Dear colleague,

Point group 32 leaves α-quartz two piezoelectric and six elastic constants. Here is how these counts scale with axis order and tensor rank, and how the sixth constant enters your shear waves.

**The count.** Neumann's principle requires a property tensor to be invariant under every orthogonal matrix $R$ of the point group $P$. I take polar tensors, on which $R$ acts by a linear map with trace $\chi_T(R)$. The group average of these maps projects onto the invariant tensors, so its trace counts the independent components:

$$N=\frac1{|P|}\sum_{R\in P}\chi_T(R).$$

Since $R$ is dimensionless and contains no cell length, $N$ is independent of the lattice constants at fixed $P$.

Put $\chi=\operatorname{tr}R$. Summing products of eigenvalues over unordered pairs, repeats included, gives the character of strain, $s(R)=[\chi(R)^2+\chi(R^2)]/2$. The piezoelectric tensor $d$ couples a vector to a strain, and the stiffness $C$ is a quadratic form in strain. For a rotation by $\theta$, $\chi=1+2\cos\theta$, hence

$$\chi_d=\chi s=4+8\cos\theta+4\cos2\theta+2\cos3\theta,$$

$$\chi_C=\tfrac12[s(R)^2+s(R^2)]=5+6\cos\theta+6\cos2\theta+2\cos3\theta+2\cos4\theta.$$

The pair $(\chi_d,\chi_C)$ is $(18,21)$ for the identity, and $(-2,5)$, $(0,0)$, $(0,1)$ for twofold, threefold and fourfold rotations. Group 32 has the identity, two threefold and three twofold rotations, so

$$N_d=\frac{18-6}{6}=2,\qquad N_C=\frac{21+15}{6}=6.$$

Group 432 has the identity and nine twofold, eight threefold and six fourfold rotations: $N_d=(18-18)/24=0$ and $N_C=(21+45+6)/24=3$. Group 23 also gives $N_C=(21+15)/12=3$.

**Small and large axis order.** Averaging $\cos m\theta$ over an $n$-fold axis gives one if $n$ divides $m$, and zero otherwise. Adding $n$ perpendicular twofold axes changes the count $N$ to $[N+\chi_T(\pi)]/2$:

| $n$ | 1 | 2 | 3 | 4 | ≥5 |
|---|---|---|---|---|---|
| $N_d$, axis alone | 18 | 8 | 6 | 4 | 4 |
| $N_d$, with twofold axes | 8 | 3 | 2 | 1 | 1 |
| $N_C$, axis alone | 21 | 13 | 7 | 7 | 5 |
| $N_C$, with twofold axes | 13 | 9 | 6 | 6 | 5 |

Inversion multiplies a rank-$r$ tensor by $(-1)^r$. A centre of symmetry therefore forbids piezoelectricity, while for elasticity each improper $R$ can be replaced by $-R$. The table and the two cubic groups thus cover the elastic counts of all crystal classes.

A rank-$r$ tensor contains harmonics with $|m|\le r$, so the correction to the limit $n\to\infty$ vanishes for $n>r$. The crossover is at $n=4$ for piezoelectricity and $n=5$ for elasticity. Quartz exceeds each limiting count by one, through the $\cos3\theta$ term.

**Small and large rank.** Without index symmetry $\chi_T=\chi^r$. In group 32 the traces are $3$, $0$ and $-1$, so for $r\ge1$

$$N_r=\frac{3^r}{6}\left[1+(-1)^r\,3^{1-r}\right].$$

At large rank one component in six survives. The correction comes from the twofold axes and shrinks threefold per rank. At $r=1$ it cancels the leading term, forbidding a polar vector; ranks 2, 3 and 4 give 2, 4 and 14.

**The sixth constant.** Take $z$ along the threefold axis and $x$ along a twofold axis. Use Voigt strains $e_1,\dots,e_6$, with engineering shears $e_4,e_5,e_6$ for $yz,xz,xy$. Rotation about $z$ leaves $t=e_1+e_2$ and $e_3$ fixed, and multiplies $u=e_1-e_2+ie_6$ by $e^{2i\theta}$ and $w=e_5+ie_4$ by $e^{i\theta}$. The twofold rotation reverses $e_5$ and $e_6$. The six quadratic invariants give the energy density $U$ at zero electric field:

$$2U=\tfrac12(C_{11}+C_{12})t^2+2C_{13}te_3+C_{33}e_3^2+C_{66}|u|^2+C_{44}|w|^2+2C_{14}\operatorname{Im}(uw),$$

with $C_{66}=(C_{11}-C_{12})/2$. The last term is the threefold harmonic.

Shear waves along $x$ carry $e_6$ and $e_5$, which the twofold axis decouples from a quasistatic electric field along $x$. In a linear continuum of density $\rho$, their speeds follow from the eigenvalues of $\begin{pmatrix}C_{66}&C_{14}\\C_{14}&C_{44}\end{pmatrix}$:

$$\rho v_\pm^2=M\pm\Delta\sqrt{1+\eta^2},\qquad \tan2\phi=\eta.$$

Here $M=(C_{44}+C_{66})/2$, $\Delta=(C_{44}-C_{66})/2$ is taken positive, $\eta=|C_{14}|/\Delta$, and $\phi$ is the unsigned angle between the fast polarisation and $z$. Density and the overall stiffness scale cancel in $v_+/v_-$, which depends on the two pure numbers $\eta$ and $\Delta/M$.

Expanding the splitting $G=\rho(v_+^2-v_-^2)$ and the angle gives

$$\eta\ll1:\quad G\simeq2\Delta\left(1+\frac{\eta^2}{2}\right),\qquad\phi\simeq\frac\eta2-\frac{\eta^3}{6};$$

$$\eta\gg1:\quad G\simeq2|C_{14}|\left(1+\frac1{2\eta^2}\right),\qquad\phi\simeq\frac\pi4-\frac1{2\eta}.$$

A small $C_{14}$ thus reaches your polarisation at first order and your speeds at second order. The leading terms of $G$ cross at $\eta=1$, where $\phi=\pi/8$.

Positive energy requires $C_{14}^2<C_{44}C_{66}$, which bounds the large regime. The eigenvalues have product $C_{44}C_{66}-C_{14}^2$ and sum $2M$, so near this bound $\rho v_-^2\simeq(C_{44}C_{66}-C_{14}^2)/2M$ tends to zero.

**Numbers.** Compiled values for quartz at 298 K (Xie 2023) are $C_{11}$ = 86.79 GPa, $C_{12}$ = 6.986 GPa and $C_{44}$ = 58.32 GPa. They give $C_{66}$ = 39.9 GPa and $\Delta/M$ = 0.188. The crossover lies at $|C_{14}|=\Delta$ = 9.21 GPa, and the stability bound at 48.2 GPa, or $\eta$ = 5.24. The speed ratio rises from 1.21 at $\eta=0$ to 1.31 at the crossover, so your measured ratio tells you on which side your crystal lies.

For a model with these constants and an assumed $|C_{14}|$ = 20 GPa, $\eta$ = 2.17, $v_+/v_-$ = 1.62 and $\phi$ = 32.6°. Its splitting is 44.0 GPa, against 44.2 GPa from the large-$\eta$ expansion.

The exact splitting $G$ starts near $2\Delta$ = 18.4 GPa and bends into an almost linear rise, passing from the small-$\eta$ to the large-$\eta$ expansion. All three are plotted against $\eta$ with $\Delta$ held at 9.21 GPa, so only $|C_{14}|$ varies. The two expansions meet at the crossover $\eta=1$, where both lie 6.1% above the exact value, and the model at $\eta$ = 2.17 sits on the large-$\eta$ side.

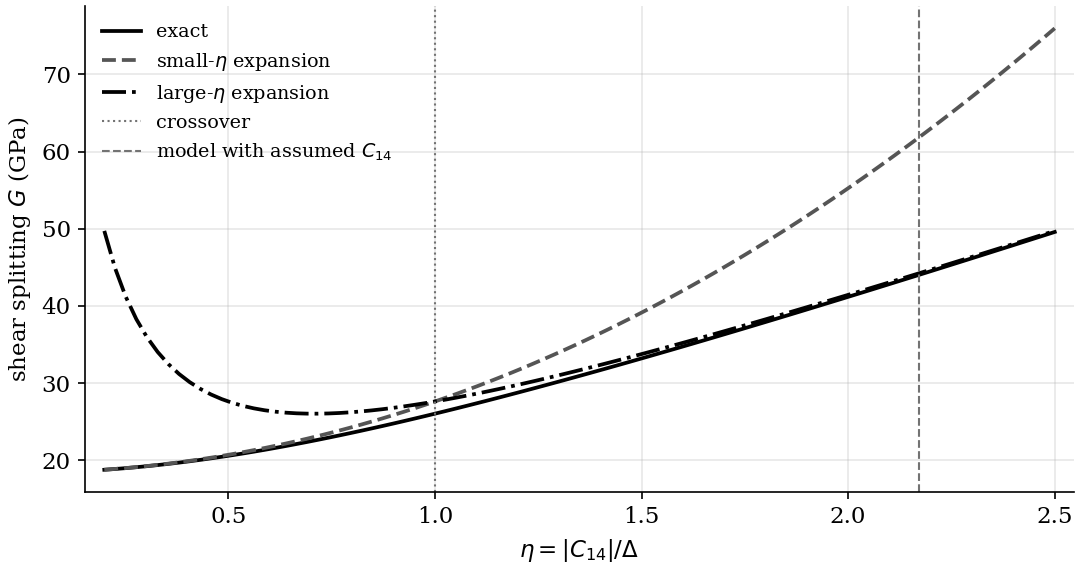

